# Vernier free spectral range and shift magnification of two cascaded rings

Light passes through two ring resonators in series, entering each at its input port and leaving at its drop port. Ring 1 has resonances spaced by $F_1$, ring 2 by $F_2$, with $F_1\neq F_2$. Two results will be derived: the period of the slow envelope over the combined spectrum, and the distance this envelope moves when one ring is tuned.

At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

1. Frequencies $f$ are ordinary frequencies, not angular ones, measured from a fixed reference frequency inside the band.
2. The spacings $F_1>0$ and $F_2>0$ are constant over the band. The resonances of ring 1 lie at $a_1+mF_1$ and those of ring 2 at $a_2+nF_2$, with integers $m$ and $n$.
3. Tuning ring $i$ shifts its whole comb rigidly: $a_i\to a_i+\delta_i$, with $F_i$ unchanged.
4. No light is reflected between the rings, so their power transmissions multiply.
5. Each drop transmission, normalised to its peak, is a continuous function $g_i(\varphi_i)$ of the phase
$$\varphi_i(f)=\frac{2\pi (f-a_i)}{F_i}.$$
It has period $2\pi$, satisfies $0<g_i\le 1$, and equals 1 exactly when $\varphi_i$ is a multiple of $2\pi$.

The normalised transmission of the cascade is therefore
$$T(f)=g_1(\varphi_1)\,g_2(\varphi_2).$$

## Step 1: separate the slow phase

Both phases grow with frequency, at slightly different rates if the spacings are close.

**Predict:** which combination of $\varphi_1$ and $\varphi_2$ tells you how well the two combs are aligned?

It is the difference
$$\psi(f)=\varphi_1-\varphi_2
=2\pi\left[f\left(\frac1{F_1}-\frac1{F_2}\right)-\frac{a_1}{F_1}+\frac{a_2}{F_2}\right].$$
If both rings are resonant at the same frequency, both phases are multiples of $2\pi$, and so is $\psi$.

Since $\varphi_2=\varphi_1-\psi$, the transmission can be written as $g_1(\varphi_1)\,g_2(\varphi_1-\psi)$. Define the envelope as the largest value that this product can take at a given misalignment $\psi$:
$$E(\psi)=\max_{\varphi}\; g_1(\varphi)\,g_2(\varphi-\psi).$$
The maximum exists because the product is continuous and periodic in $\varphi$. By construction, $T(f)\le E(\psi(f))$ at every frequency. Because $g_2$ has period $2\pi$, so has $E$.

## Step 2: find the envelope peaks

**Predict:** for which values of $\psi$ does the envelope reach its largest value?

Neither factor exceeds 1, so $E\le1$. For the product to equal 1, both factors must equal 1. This requires both $\varphi$ and $\varphi-\psi$ to be multiples of $2\pi$, and hence $\psi$ as well. Conversely, if $\psi=2\pi k$ with integer $k$, the choice $\varphi=0$ makes both factors 1. Thus
$$E(\psi)=1\quad\Longleftrightarrow\quad \psi=2\pi k .$$

Let $f_k$ be the frequency of envelope peak $k$. Setting $\psi(f_k)=2\pi k$ and dividing by $2\pi$ gives
$$f_k\left(\frac1{F_1}-\frac1{F_2}\right)=\frac{a_1}{F_1}-\frac{a_2}{F_2}+k .$$
Multiply by $F_1F_2$:
$$f_k\,(F_2-F_1)=a_1F_2-a_2F_1+kF_1F_2 .$$
Since $F_1\neq F_2$, division is allowed:
$$\boxed{f_k=\frac{a_1F_2-a_2F_1+kF_1F_2}{F_2-F_1}}$$

This formula contains both results.

## Step 3: read off the Vernier free spectral range

**Predict:** which term changes from one envelope peak to the next?

It is the term with $k$. Subtracting neighbouring peaks gives
$$f_{k+1}-f_k=\frac{F_1F_2}{F_2-F_1}.$$
The period is the magnitude of this difference:
$$\boxed{F_\mathrm{V}=\frac{F_1F_2}{|F_1-F_2|}}$$

This is the period of the envelope. For the full transmission $T(f)$ to repeat after $F_\mathrm V$ as well, it is sufficient that $F_\mathrm V$ contains a whole number of spacings of each ring. These numbers are
$$\frac{F_\mathrm V}{F_1}=\frac{F_2}{|F_1-F_2|},\qquad
\frac{F_\mathrm V}{F_2}=\frac{F_1}{|F_1-F_2|}.$$
They differ by 1, so if one is an integer, the other is too.

## Step 4: tune one ring

Shift ring 1 by $\delta_1$ and leave ring 2 alone.

**Predict:** does the magnification have $F_1$ or $F_2$ in its numerator?

Follow one peak, with $k$ fixed. In the formula for $f_k$, the offset $a_1$ is multiplied by $F_2$. Replacing $a_1$ by $a_1+\delta_1$ therefore gives
$$\boxed{\Delta f_k=\frac{F_2}{F_2-F_1}\,\delta_1}$$
The formula is linear in $a_1$, so this holds for finite shifts too. The magnitude of the magnification is $F_2/|F_1-F_2|$. The envelope moves in the same direction as comb 1 if $F_1<F_2$, and in the opposite direction if $F_1>F_2$.

If ring 2 alone is shifted by $\delta_2$, the same reading gives
$$\Delta f_k=-\frac{F_1}{F_2-F_1}\,\delta_2 .$$

**Predict:** what happens if both rings are shifted by the same amount $\delta$?

Adding the two contributions gives
$$\Delta f_k=\frac{F_2-F_1}{F_2-F_1}\,\delta=\delta .$$
A common shift carries the envelope along without magnification.

## Step 5: connect the moving envelope to the selected line

The envelope peak moves continuously, but full transmission also requires a resonance of each ring at that frequency. To see the consequence, choose $a_1=a_2=0$ before tuning, so that both rings are resonant at $f=0$. Then shift ring 1 by $\delta_1$.

**Predict:** what shift brings line $n$ of ring 1 onto line $n$ of ring 2?

The lines coincide when
$$nF_1+\delta_1=nF_2,\qquad\text{so}\qquad \delta_1=n(F_2-F_1).$$
The coincidence then lies at $nF_2$. For $n\neq0$, its distance from the original coincidence, divided by the shift of ring 1, is
$$\frac{nF_2}{n(F_2-F_1)}=\frac{F_2}{F_2-F_1},$$
which agrees with Step 4. The selected frequency thus advances along the fixed comb of ring 2 in steps of $F_2$.

Now stop halfway to the first step, at $\delta_1=(F_2-F_1)/2$. The envelope peak has moved to $F_2/2$. There the phases are
$$\varphi_2=2\pi\,\frac{F_2/2}{F_2}=\pi,\qquad
\varphi_1=2\pi\,\frac{F_2/2-(F_2-F_1)/2}{F_1}=\pi .$$
Both rings are half a spacing away from resonance. The combs are aligned at this point, which is why the envelope peaks there, but neither ring has a line there. A peak of the envelope is therefore not necessarily a peak of the transmission.

## Numerical illustration: a silicon nitride Vernier laser filter

Take $F_1=$ 200 GHz and $F_2=$ 205 GHz. Both rings are resonant at $f=0$ before tuning. The Vernier free spectral range is

$F_\mathrm V=$ 8.20 THz.

It contains 41 spacings of ring 1 and 40 spacings of ring 2. Both numbers are integers, so within the premises the full transmission repeats with this period.

**Predict:** how far must ring 1 be shifted to select the next higher line of ring 2?

Step 5 with $n=1$ gives $\delta_1=F_2-F_1=$ 5.0 GHz. The signed magnification for ring 1 is 41, so the envelope peak moves by 205 GHz, which is one spacing of ring 2. If ring 2 were tuned instead, the signed magnification would be −40.

To see the selection in the transmission itself, model each drop response by the Airy form
$$g_i(\varphi_i)=\frac{1}{1+K\sin^2(\varphi_i/2)},$$
with the assumed coefficient $K=$ 1000 for both rings. This form satisfies premise 5. At both frequencies in the table ring 2 is resonant, so its factor is 1 and the cascade transmission equals
$$T=\frac{1}{1+K\sin^2\!\left[\pi(f-\delta_1)/F_1\right]}.$$

| Frequency $f$ | $T$ before tuning | $T$ after tuning ring 1 |
|---|---:|---:|
| $0$ | 1 | 0.140 |
| $F_2$ | 0.140 | 1 |

The shift of ring 1 by the small difference $F_2-F_1$ has transferred full transmission from the line at $0$ to the line at $F_2$. The transmission values in the table belong to the model with the assumed $K$; the Vernier period and the magnification follow from the two spacings alone.

The shift $\delta_1$ of ring 1 is varied in the plot, which shows the transmission $T$ at three fixed resonances of ring 2, with $F_1=$ 200 GHz, $F_2=$ 205 GHz and $K=$ 1000 held fixed. The three lines reach full transmission one after the other, at shifts spaced by $F_2-F_1=$ 5.0 GHz. Halfway between two maxima, the neighbouring lines transmit equally, and neither transmits fully.

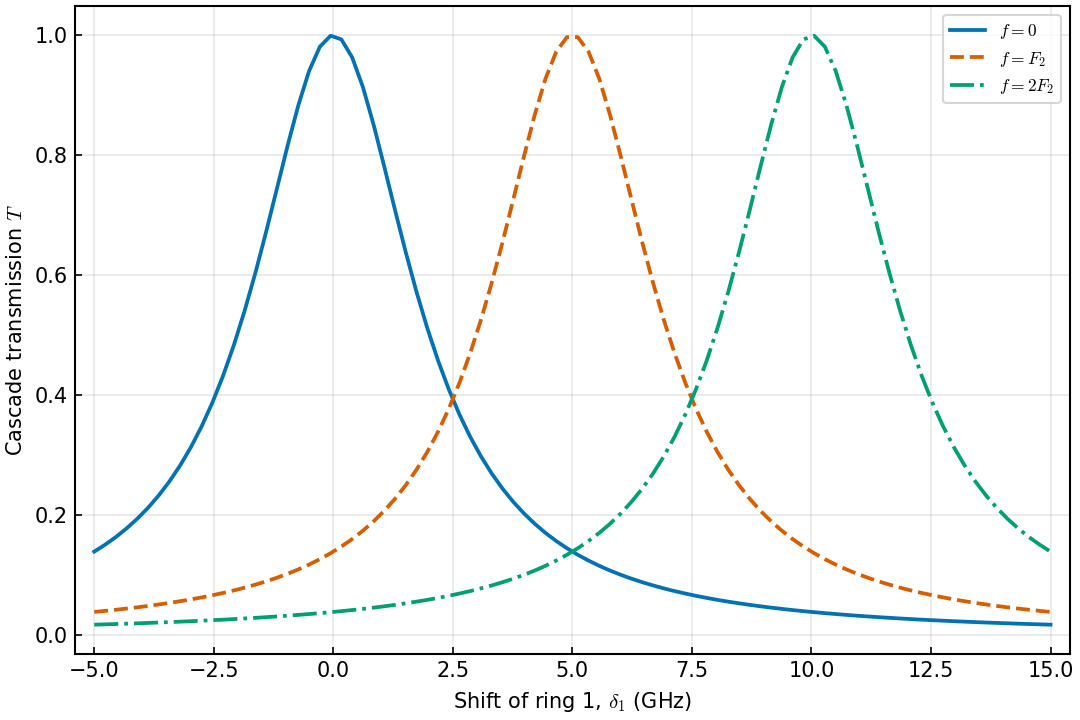

